Best sensing instant and word-length limit of a resistive match line

PROBLEM

One row of a resistive content-addressable memory stores a word of N = 32 bits. Its N cells are connected in parallel between a common match line and ground. Each cell contains two TaOx elements, one in the on state and one in the off state, each in series with a switch. The search bit closes one of the two switches, so that the cell presents the conductance G_off when the stored bit and the search bit agree, and G_on when they differ.

Treat the row as a model system with the following assumed parameters. All numerical results belong to this model.

Off conductance: G_off = 0.5 µS
On/off ratio: k = G_on/G_off = 20
Line capacitance per cell: C_cell = 1 fF
Precharge voltage: V_p = 500 mV
Smallest gap that the comparator resolves: ΔV_min = 50 mV

The elements are ohmic, are the same in every cell, and keep their states during a search. The wire has no resistance, so the match line is a single node with the constant capacitance C = N C_cell. The switches are ideal except in part (f). The line is precharged to V_p and disconnected from the supply, and at t = 0 all search bits are applied at once.

A comparator that draws no current samples the line at one instant. It reports a match if the line is at least ΔV_min/2 above a reference voltage V_ref, and a mismatch if the line is at least ΔV_min/2 below it. A voltage between these two levels counts as a failed reading.

(a) Find the line voltage for a word with m mismatching bits, and identify the mismatch that is hardest to tell from a match.

(b) Derive the instant t* at which the gap between these two cases is largest, and the peak gap ΔV*. Evaluate both.

(c) Place V_ref midway between the two voltages at t*. In what interval of sampling times is every word read correctly?

(d) Derive upper and lower bounds on ΔV* as a function of N, and its limiting form for long words.

(e) Find the greatest word length N_max that one match line can serve, and the sampling interval at that length.

(f) A word of 128 bits is to be searched. Find the on/off ratio that a single line would need and, alternatively, the number of separate lines needed with the original cells. Then find how an assumed conductance G_s = 50 µS of each closed switch changes N_max.

SOLUTION

(a) Discharge of the match line

With m mismatching bits, m cells conduct with G_on and N − m cells with G_off. Parallel conductances add, so the conductance from the line to ground is

G_m = m G_on + (N − m) G_off = G_off [N + m(k − 1)].

The current G_m V_m is drawn from the charge C V_m on the line. Charge conservation gives C dV_m/dt = −G_m V_m, and with V_m(0) = V_p the solution is

V_m(t) = V_p exp(−G_m t/C).  (1)

Since k > 1, G_m grows with m, and at any t > 0 the voltages are ordered as V₀ > V₁ > V₂ > … . A reference that separates the match (m = 0) from a single mismatch (m = 1) therefore separates it from every other mismatch as well. The hardest case is m = 1, and the two conductances to be compared are

G₀ = N G_off,  G₁ = G_on + (N − 1) G_off.

Define their ratio r and its excess x over unity:

r = G₁/G₀ = 1 + x,  x = (k − 1)/N.  (2)

With G_on = k G_off = 10 µS, the data give

G₀ = 32 × 0.5 µS = 16 µS,
G₁ = 10 µS + 31 × 0.5 µS = 25.5 µS,
r = 1.594,
C = 32 × 1 fF = 32 fF.

Because 1 fF/µS = 1 ns, the two time constants are

τ₀ = C/G₀ = 2 ns,  τ₁ = C/G₁ = 1.25 ns.

(b) Best instant and peak gap

By (1), the gap between a match and a single mismatch is

ΔV(t) = V₀ − V₁ = V_p [exp(−G₀t/C) − exp(−G₁t/C)].

It vanishes at t = 0, when both voltages equal V_p, and tends to zero as t → ∞, when the line is discharged in both cases. Its derivative is

dΔV/dt = (V_p/C) exp(−G₁t/C) [G₁ − G₀ exp((G₁ − G₀)t/C)].

The factor in front of the square bracket is positive. The bracket starts at G₁ − G₀ > 0 and decreases monotonically without bound, so it changes sign once, from positive to negative. Its zero is thus the global maximum of the gap. Setting the bracket to zero gives exp((G₁ − G₀)t*/C) = r, or

t* = C ln r/(G₁ − G₀) = τ₀ (ln r)/(r − 1).  (3)

Here G₁ − G₀ = G_on − G_off, because the two cases differ in one cell.

At this instant the exponents in (1) are G₀t*/C = (ln r)/(r − 1) and G₁t*/C = (ln r)/(r − 1) + ln r. The two voltages are therefore

V₀(t*) = V_p r^(−1/(r − 1)),  V₁(t*) = V₀(t*)/r,

and their difference is

ΔV* = V_p (1 − 1/r) r^(−1/(r − 1)).  (4)

The capacitance has cancelled from (4). Changing C, or multiplying both cell conductances by a common factor, rescales t* and leaves the peak gap unchanged.

Inserting the data,

t* = 32 fF × 0.4661/(9.50 µS) = 1.57 ns,
V₀(t*) = 500 mV × 0.4561 = 228.1 mV,
V₁(t*) = 228.1 mV/1.594 = 143.1 mV,
ΔV* = 85.0 mV.

The peak gap exceeds ΔV_min = 50 mV, so the word of 32 bits can be read.

As a check, the gap is stationary when the two voltages fall at the same rate, which requires equal discharge currents. The values above give G₀V₀(t*) = 3.65 µA and G₁V₁(t*) = 3.65 µA.

(c) Sampling interval for a fixed reference

The midpoint of the two voltages at t* is

V_ref = [V₀(t*) + V₁(t*)]/2 = 185.6 mV.

A single mismatch is read correctly once the line has fallen to V_ref − ΔV_min/2 = 160.6 mV. Solving (1) with m = 1 for the time gives the earliest sampling instant,

t_a = τ₁ ln[V_p/(V_ref − ΔV_min/2)] = 1.43 ns.  (5)

A match is read correctly as long as the line has not fallen below V_ref + ΔV_min/2 = 210.6 mV. Solving (1) with m = 0 gives the latest sampling instant,

t_b = τ₀ ln[V_p/(V_ref + ΔV_min/2)] = 1.73 ns.  (6)

By the ordering found in (a), words with more mismatches pass the lower level before t_a. Every word is thus read correctly for t_a ≤ t ≤ t_b. This interval contains t* and has the width t_b − t_a = 304 ps.

(d) Dependence on the word length

Put r = 1 + x in (4) and write ΔV* = V_p f(x), with

f(x) = x (1 + x)^(−(1 + 1/x)).  (7)

With e the base of the natural logarithm, this is

f(x) = (x/e) exp(−g(x)),  g(x) = (1 + 1/x) ln(1 + x) − 1.

Since ln(1 + x)/x → 1 as x → 0, the function g tends to zero there. Its derivative is

g′(x) = [x − ln(1 + x)]/x².

To bound g′, use the inequalities

2x/(2 + x) < ln(1 + x) < x  for x > 0.

They hold because all three expressions vanish at x = 0 and their derivatives are ordered as 4/(2 + x)² < 1/(1 + x) < 1. The first of these last inequalities follows from (2 + x)² − 4(1 + x) = x² > 0.

Inserting the two bounds on the logarithm into g′ gives 0 < g′(x) < 1/(2 + x). Integration from 0 to x then gives 0 < g(x) < ln(1 + x/2), so that

x/[e(1 + x/2)] < f(x) < x/e.

With x = (k − 1)/N, the bounds on the peak gap are

V_p (k − 1)/(e[N + (k − 1)/2]) < ΔV* < V_p (k − 1)/(eN).  (8)

The upper bound is 1 + (k − 1)/(2N) times the lower one, and this factor tends to 1 as N grows. Hence

ΔV* ≈ V_p (G_on − G_off)/(e N G_off)  for N ≫ k − 1.  (9)

The peak gap of a long word falls as 1/N: the mismatching cell adds the fixed conductance G_on − G_off to a background N G_off that grows with the word. If k ≫ 1 holds as well, (9) reduces to V_p G_on/(e N G_off). This further step raises the estimate by the factor k/(k − 1), which is 1.05 for the present cells.

The time constant τ₀ = C_cell/G_off does not depend on N. By (3), t* = τ₀ ln(1 + x)/x, which lies below τ₀ and approaches it for long words. In that limit the best instant is the one at which the matching line has fallen to V_p/e.

Equations (3), (4) and (8) give the following values.

N | t* (ns) | lower bound (mV) | ΔV* (mV) | upper bound (mV)
8 | 1.02 | 199.7 | 210.8 | 436.9
32 | 1.57 | 84.21 | 84.96 | 109.2
128 | 1.86 | 25.42 | 25.44 | 27.30
512 | 1.96 | 6.702 | 6.702 | 6.826

At N = 32, where x = 0.594, the long-word form (9), which is the upper bound, exceeds the peak gap by 29 %. The lower bound falls short of it by 0.88 %.

(e) Word-length limit

The comparator needs ΔV_min/2 on each side of the reference. A suitable reference and sampling instant exist when ΔV* ≥ ΔV_min, and none exist when ΔV* < ΔV_min. The condition for a readable word is therefore

f(x) ≥ q,  q = ΔV_min/V_p = 0.100.

From ln f = ln x − 1 − g(x) it follows that

d(ln f)/dx = 1/x − g′(x) = ln(1 + x)/x² > 0.

Thus f increases monotonically, from 0 as x → 0 to 1 as x → ∞. For 0 < q < 1 the equation f(x) = q has a single root x_c, and the word is readable for x ≥ x_c. By (2) this means

N ≤ N_c = (k − 1)/x_c,  (10)

and N_max is the largest integer not exceeding N_c. The root x_c is fixed by q, so at a given precharge voltage and comparator resolution N_c is proportional to k − 1.

At N = N_c the peak gap equals ΔV_min. Inserting this into (8) and solving each inequality for N_c gives

(k − 1)[1/(eq) − 1/2] < N_c < (k − 1)/(eq),

which here reads 60.4 < N_c < 69.9. Numerical solution of f(x) = q with (7) gives x_c = 0.3135, so that

N_c = 19/0.3135 = 60.6,  N_max = 60.

Direct evaluation of (4) confirms the integer. The peak gap is 50.4 mV for N = 60, above ΔV_min, and 49.7 mV for N = 61, below it.

The condition ΔV* ≥ ΔV_min can be read off a plot of the peak gap (4) and its bounds (8) against N, drawn on logarithmic axes for k = 20 and V_p = 500 mV. The gap falls with growing word length and crosses ΔV_min = 50 mV at N_c = 60.6. It stays close to the lower bound throughout, whereas the upper bound, which is the 1/N form (9), approaches it only for long words.

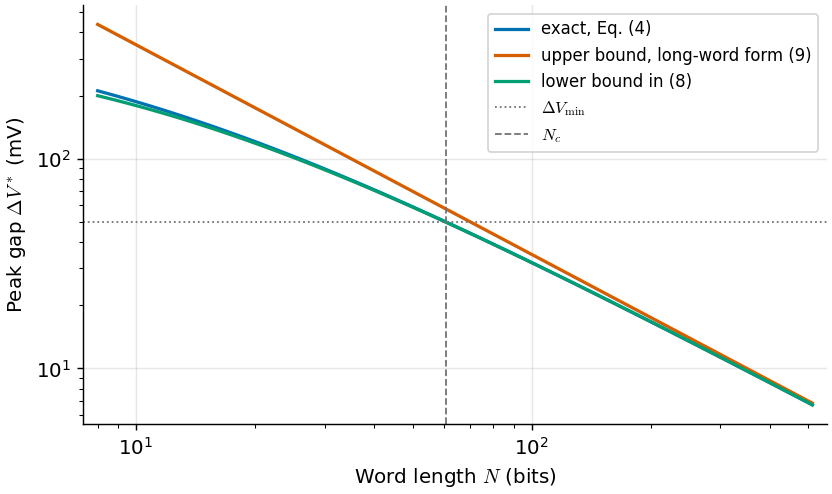

For N = N_max, equation (3) gives t* = 1.74 ns, and the midpoint reference is V_ref = 184.5 mV. Equations (5) and (6) then give a sampling interval of width 4.2 ps, compared with 304 ps at N = 32. The interval closes as ΔV* approaches ΔV_min, because the two comparator levels then coincide with V₀(t*) and V₁(t*), which makes t_a = t_b = t*.

(f) A longer word, and switches of finite conductance

On a single line with the original cells, the word of 128 bits has a peak gap of 25.4 mV, which is less than ΔV_min. Solving (10) for the on/off ratio gives the requirement

k ≥ 1 + N x_c = 1 + 128 × 0.3135 = 41.1.

Alternatively, keep k = 20 and divide the word among several lines, each with its own comparator, reference and sampling instant. The word matches when all its lines report a match. No line may have more than N_max cells, so the number of lines is 128/60 rounded up, that is, 3. With the cells shared as evenly as possible, the longest line has 43 cells and a peak gap of 66.9 mV, which exceeds ΔV_min.

A closed switch of conductance G_s is in series with the selected element, so the cell conductances become

G′_on = G_on G_s/(G_on + G_s) = 8.33 µS,
G′_off = G_off G_s/(G_off + G_s) = 0.495 µS.

The cells are still ohmic, and the derivation holds with k replaced by

k′ = G′_on/G′_off = k (G_off + G_s)/(G_on + G_s) = 16.83.

The root x_c is unchanged because q is unchanged. Equation (10) gives

N′_c = (k′ − 1)/x_c = 15.83/0.3135 = 50.5.

The switches thus lower the word-length limit from 60 to 50 bits. The original word of 32 bits remains readable, with a peak gap of 73.4 mV at t* = 1.64 ns.